# Are TDEXX and TDHF the same eigenvalue problem?

## Conventions

Take a closed-shell molecule with real exchange-only Kohn–Sham orbitals: $i,j$ occupied, $a,b$ virtual. Consider singlet excitations and write $\omega$ for the excitation energy. With $(pq|rs)$ the Coulomb integral between the products $\varphi_p\varphi_q$ and $\varphi_r\varphi_s$,

$$A_{ia,jb}=2(ia|jb)-(ij|ab),\qquad B_{ia,jb}=2(ia|jb)-(ib|ja),$$

$$D_{ia,jb}=\delta_{ij}\langle a|\Sigma_x-v_x|b\rangle-\delta_{ab}\langle i|\Sigma_x-v_x|j\rangle .$$

Here $\Sigma_x$ is the nonlocal exchange operator built from the same orbitals, $v_x$ is the local exchange potential, and $\varepsilon$ is the diagonal matrix of positive Kohn–Sham gaps. Abbreviate

$$S=A+B+D,\qquad \Delta=A-B+D,\qquad X=\varepsilon^{-1/2}\Delta\,\varepsilon^{-1/2}.$$

Assume that the products $\varphi_i\varphi_a$ are linearly independent. The static optimized-effective-potential (OEP) equation,

$$\sum_{ia}\varphi_i\varphi_a\,\frac{\langle i|\Sigma_x-v_x|a\rangle}{\varepsilon_{ia}}=0,$$

then makes every $\langle i|\Sigma_x-v_x|a\rangle$ vanish, so $D$ carries all of $\Sigma_x-v_x$ that the response needs.

## A wrong attempt

**The conclusion of this attempt is false. Look for the line that breaks.**

**W1.** With excitation amplitudes $x$ and de-excitation amplitudes $y$, TDHF reads

$$(\varepsilon+D+A)x+By=\omega x,\qquad Bx+(\varepsilon+D+A)y=-\omega y .$$

Adding and subtracting, then setting $x+y=\varepsilon^{1/2}z$, gives

$$[\varepsilon^2+\varepsilon^{1/2}S\varepsilon^{1/2}]\,z=\omega^2[1+X]^{-1}z .$$

**W2.** "Since $[1+X]^{-1}=1-X$, the right-hand side is $\omega^2[1-X]z$."

**W3.** "That is the TDEXX equation, so the two methods are identical to all orders. H$_2$ confirms it."

**W4.** "I may therefore obtain a TDEXX energy from TDHF." Take a model transition in a system with more than two electrons, decoupled from all others by symmetry. Its assumed parameters are $\varepsilon=$ 8 eV, $S=$ 1 eV and $\Delta=$ −2 eV. "The TDEXX energy is $\sqrt{(\varepsilon+S)(\varepsilon+\Delta)}=$ 7.35 eV."

## The symptom

**Predict:** what should happen when the answer of W4 is put back into the equation named in W3?

Both sides should agree. Divided by $\varepsilon^2$, the left side is $1+S/\varepsilon=$ 1.125. The right side is $(\omega/\varepsilon)^2(1-\Delta/\varepsilon)=$ 1.055. The proposed energy does not solve the TDEXX equation.

## The faulty line

**Predict:** which of W1 to W4 fails first?

It is W2. For invertible $1+X$,

$$[1+X]^{-1}-(1-X)=X^2[1+X]^{-1}.$$

The two matrices agree through first order in $X$ and differ from second order on, unless $X^2=0$. As $X$ is real and symmetric, that exception means $X=0$.

## The mended derivation

The TDEXX equation has to come from its own kernel. Apply a potential with matrix elements $v_{ia}$ to the TDHF equations. The sum $u=x+y$ obeys

$$L\,u=-2v,\qquad L=\varepsilon+S-\omega^2(\varepsilon+\Delta)^{-1}.$$

The density change is $2\sum_{ia}\varphi_i\varphi_a u_{ia}$, so the response matrix in the space of products is $\Pi=-4L^{-1}$.

Separate the Hartree part: $S=4H+S_x$ with $H_{ia,jb}=(ia|jb)$. In $\Delta$ the Hartree terms cancel.

**Predict:** how many orders in $S_x$ and $\Delta$ enter the exchange kernel?

One. The time-dependent OEP condition says that, to first order in $\Sigma_x-v_x$, the density does not change. Linearise this condition for a Kohn–Sham system driven by a weak field. The density change caused by the kernel $f_x$ must then equal the first-order change caused by nonlocal exchange.

Without the Hartree part, and for $\omega$ away from the Kohn–Sham gaps, expand $L$:

$$L_0=\varepsilon-\omega^2\varepsilon^{-1},\qquad L_1=S_x+\omega^2\varepsilon^{-1}\Delta\,\varepsilon^{-1}.$$

Hence $\Pi_0=-4L_0^{-1}$ and $\Pi_1=4L_0^{-1}L_1L_0^{-1}$. Let $F$ hold the integrals of $f_x$ between products. Linear independence lets the products be removed from both sides of the density condition, which leaves

$$\Pi_0F\,\Pi_0=\Pi_1\quad\Longrightarrow\quad F=\tfrac14L_1 .$$

**Predict:** where does the full response diverge?

The Dyson equation of TDDFT gives

$$\Pi^{-1}=\Pi_0^{-1}-H-F=-\tfrac14\,(L_0+4H+L_1).$$

A pole needs a nonzero $u$ with $(L_0+4H+L_1)u=0$. Setting $u=\varepsilon^{1/2}z$ and multiplying from the left by $\varepsilon^{1/2}$ yields the TDEXX problem:

$$\boxed{[\varepsilon^2+\varepsilon^{1/2}(A+B+D)\varepsilon^{1/2}]\,z=\omega^2[1-\varepsilon^{-1/2}(A-B+D)\varepsilon^{-1/2}]\,z}$$

TDHF has $[1+\varepsilon^{-1/2}(A-B+D)\varepsilon^{-1/2}]^{-1}$ in place of the last bracket. The minus sign in TDEXX is the first-order term of that inverse.

## The size of the error

### In H$_2$

Use a minimal basis with one occupied orbital $g$ and one virtual orbital $u$. Choose the two-electron exchange potential

$$v_x(\mathbf r)=-\int\frac{\varphi_g(\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d\mathbf r'$$

in atomic units. Write $J=(gg|uu)$ and $K=(gu|gu)$.

**Predict:** what is $\Delta$?

The occupied elements of $\Sigma_x$ and $v_x$ are both $-(gg|gg)$ and cancel. The virtual ones are $-K$ and $-J$. Therefore

$$D=J-K,\qquad A-B=K-J,\qquad \Delta=0,\qquad S=2(gu|gu) .$$

Both methods give

$$\omega=\sqrt{\varepsilon^2+2\varepsilon K}.$$

For assumed model values $\varepsilon=$ 20 eV, $K=$ 5 eV and $J=$ 18 eV, this is 24.5 eV from either equation. **The error of the false claim in this setting is zero.** The agreement in W3 is genuine, but it tests W2 only at $X=0$, where W2 holds. It cannot support a claim about all orders.

### In the model transition of W4

For a single transition with $\varepsilon+S>0$ and $|\Delta|<\varepsilon$,

$$\omega_{\rm TDEXX}=\sqrt{\frac{\varepsilon(\varepsilon+S)}{1-\Delta/\varepsilon}},\qquad
\frac{\omega_{\rm TDHF}}{\omega_{\rm TDEXX}}=\sqrt{1-\left(\frac{\Delta}{\varepsilon}\right)^2}.$$

**Predict:** does the sign of $\Delta$ decide which energy is higher?

No, because $\Delta$ enters the ratio squared. For $\Delta\neq0$ the TDEXX energy is the higher one, and the relative difference starts as $\tfrac12(\Delta/\varepsilon)^2$.

How far do the two energies separate as $\Delta$ moves away from zero? Both are plotted against $\Delta$ for the single transition, with $\varepsilon=$ 8 eV and $S=$ 1 eV held fixed; the vertical line marks the $\Delta$ of W4. The curves touch at $\Delta=0$ with a common slope, and TDEXX lies above TDHF on both sides, with a gap that widens as $|\Delta|$ grows.

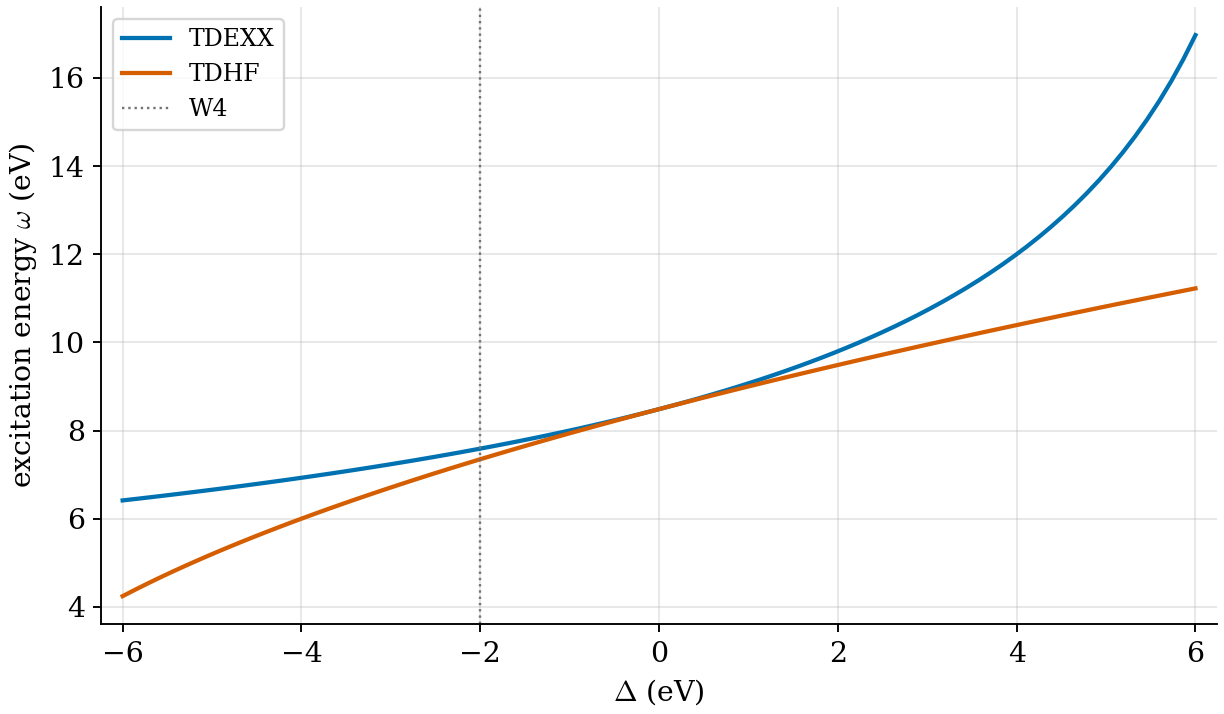

The correct TDEXX energy is 7.59 eV, so the answer of W4 is too low by 0.24 eV, or 3.2 percent.

The mended conclusion is that TDEXX and TDHF agree through first order in $A-B+D$ at fixed $\varepsilon$ and $A+B+D$. They coincide in this H$_2$ model because $A-B+D$ vanishes there.